## One random wave that reproduces cluster scattering

**Model.** Take a bulk-like semiconductor alloy layer with a parabolic, isotropic band, $E=\hbar^2k^2/2m$. Composition clusters shift its band edge by $V(\mathbf r)$, with zero mean and correlation $D^2e^{-r^2/L^2}$. The smallest such disorder has one Fourier mode:

$$V(\mathbf r)=\sqrt2\,D\cos(\mathbf Q\cdot\mathbf r+\varphi),\qquad p(\mathbf Q)=\frac{L^3}{8\pi^{3/2}}e^{-Q^2L^2/4}.$$

The phase $\varphi$ is uniform and $p$ is the probability density of $\mathbf Q$. Averaging over $\varphi$ gives $D^2\cos(\mathbf Q\cdot\mathbf r)$; averaging over $\mathbf Q$ then gives $D^2e^{-r^2/L^2}$, as required.

**Three plane waves.** To first order in amplitude, $V$ couples $\mathbf k$ to $\mathbf k\pm\mathbf Q$, each with matrix element of size $D/\sqrt2$. With detuning $\Delta_\pm=E(\mathbf k\pm\mathbf Q)-E(\mathbf k)$, the transition probabilities are

$$P_\pm(t)=\frac{D^2}{2}\,\frac{4\sin^2(\Delta_\pm t/2\hbar)}{\Delta_\pm^2}.$$

Assume weak disorder and times long enough to resolve the spread of $\Delta_\pm$, yet short compared with the scattering time. Under the average over $\mathbf Q$, the last fraction acts as $(2\pi t/\hbar)\,\delta(\Delta_\pm)$.

Energy conservation gives $1-\cos\theta=Q^2/2k^2$ for scattering angle $\theta$, with $Q\le2k$. The angular integral over the direction of $\mathbf Q$ is $2\pi m/(\hbar^2kQ)$. Both signs contribute equally, so the initial fractional loss rate of mean momentum is

$$\frac1{\tau_m}=\frac{2\pi}{\hbar}D^2\frac{\pi m}{\hbar^2k^3}\int_0^{2k}Q^3p(Q)\,dQ.$$

**Closed form.** With $a=k^2L^2$ and the density of states per volume for one spin, $g(E)=mk/(2\pi^2\hbar^2)$,

$$\boxed{\frac1{\tau_m}=\frac{2\pi}{\hbar}\pi^{3/2}L^3D^2g(E)\,\frac{2[1-(1+a)e^{-a}]}{a^2}}$$

**General statement.** For any random potential with this correlation, the golden rule uses its Fourier transform, $\pi^{3/2}L^3D^2e^{-q^2L^2/4}$. Setting $q^2=2k^2(1-\cos\theta)$ and averaging with weight $1-\cos\theta$ over the sphere gives the same box. One mode suffices because the second-order averaged rate depends on the potential through its correlation alone.

**Energy dependence.** The last fraction tends to 1 for $kL\to0$, so the rate follows $E^{1/2}$, as for point-like alloy disorder. For $kL\to\infty$ it tends to $2/a^2$, so the rate follows $E^{-3/2}$. Setting the derivative to zero gives

$$e^a=1+a+\tfrac23a^2.$$

Since $(e^a-1-a)/a^2$ rises steadily from $1/2$, there is one positive root: $a=0.807$, or $kL=0.898$. It is the maximum.

The limits $kL\to0$ and $kL\to\infty$ of the last fraction give two power laws, $E^{1/2}\propto kL$ and $E^{-3/2}\propto(kL)^{-3}$, and the maximum lies where the rate passes from one to the other. The figure shows the full rate against $kL$ at fixed $m$, $L$ and $D$, with the lower of the two limiting laws at each $kL$; both are divided by the maximum of the full rate. The full rate joins the limiting laws at both ends, but around their crossing it runs below them and rounds the corner into a smooth peak at $kL=0.898$.

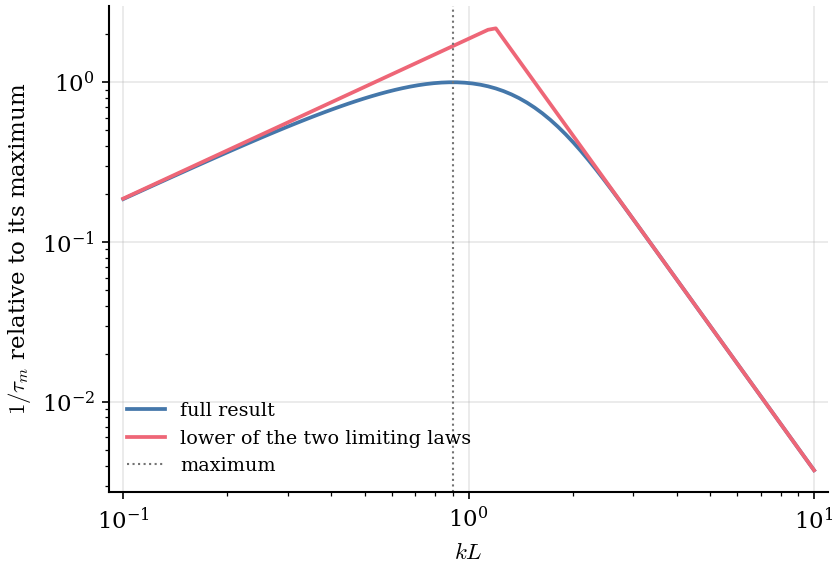

**Numbers.** Assume $m=0.2\,m_e$, $L=3$ nm, a band-edge slope of 0.5 eV per unit composition and an rms composition fluctuation of 0.005. Their product is $D=2.50$ meV.

| $kL$ | $E$ (meV) | One-mode integral (1/ps) | General formula (1/ps) |
|---:|---:|---:|---:|
| 0.3 | 1.90 | 0.112 | 0.112 |
| 0.898 | 17.1 | 0.212 | 0.212 |
| 3 | 190 | 0.0294 | 0.0294 |

The two rate columns agree. The ratio $\hbar/(\tau_mE)$ is at most 0.0388 in these rows. For this model layer, momentum relaxation is fastest at 17.1 meV, where $\tau_m=4.71$ ps.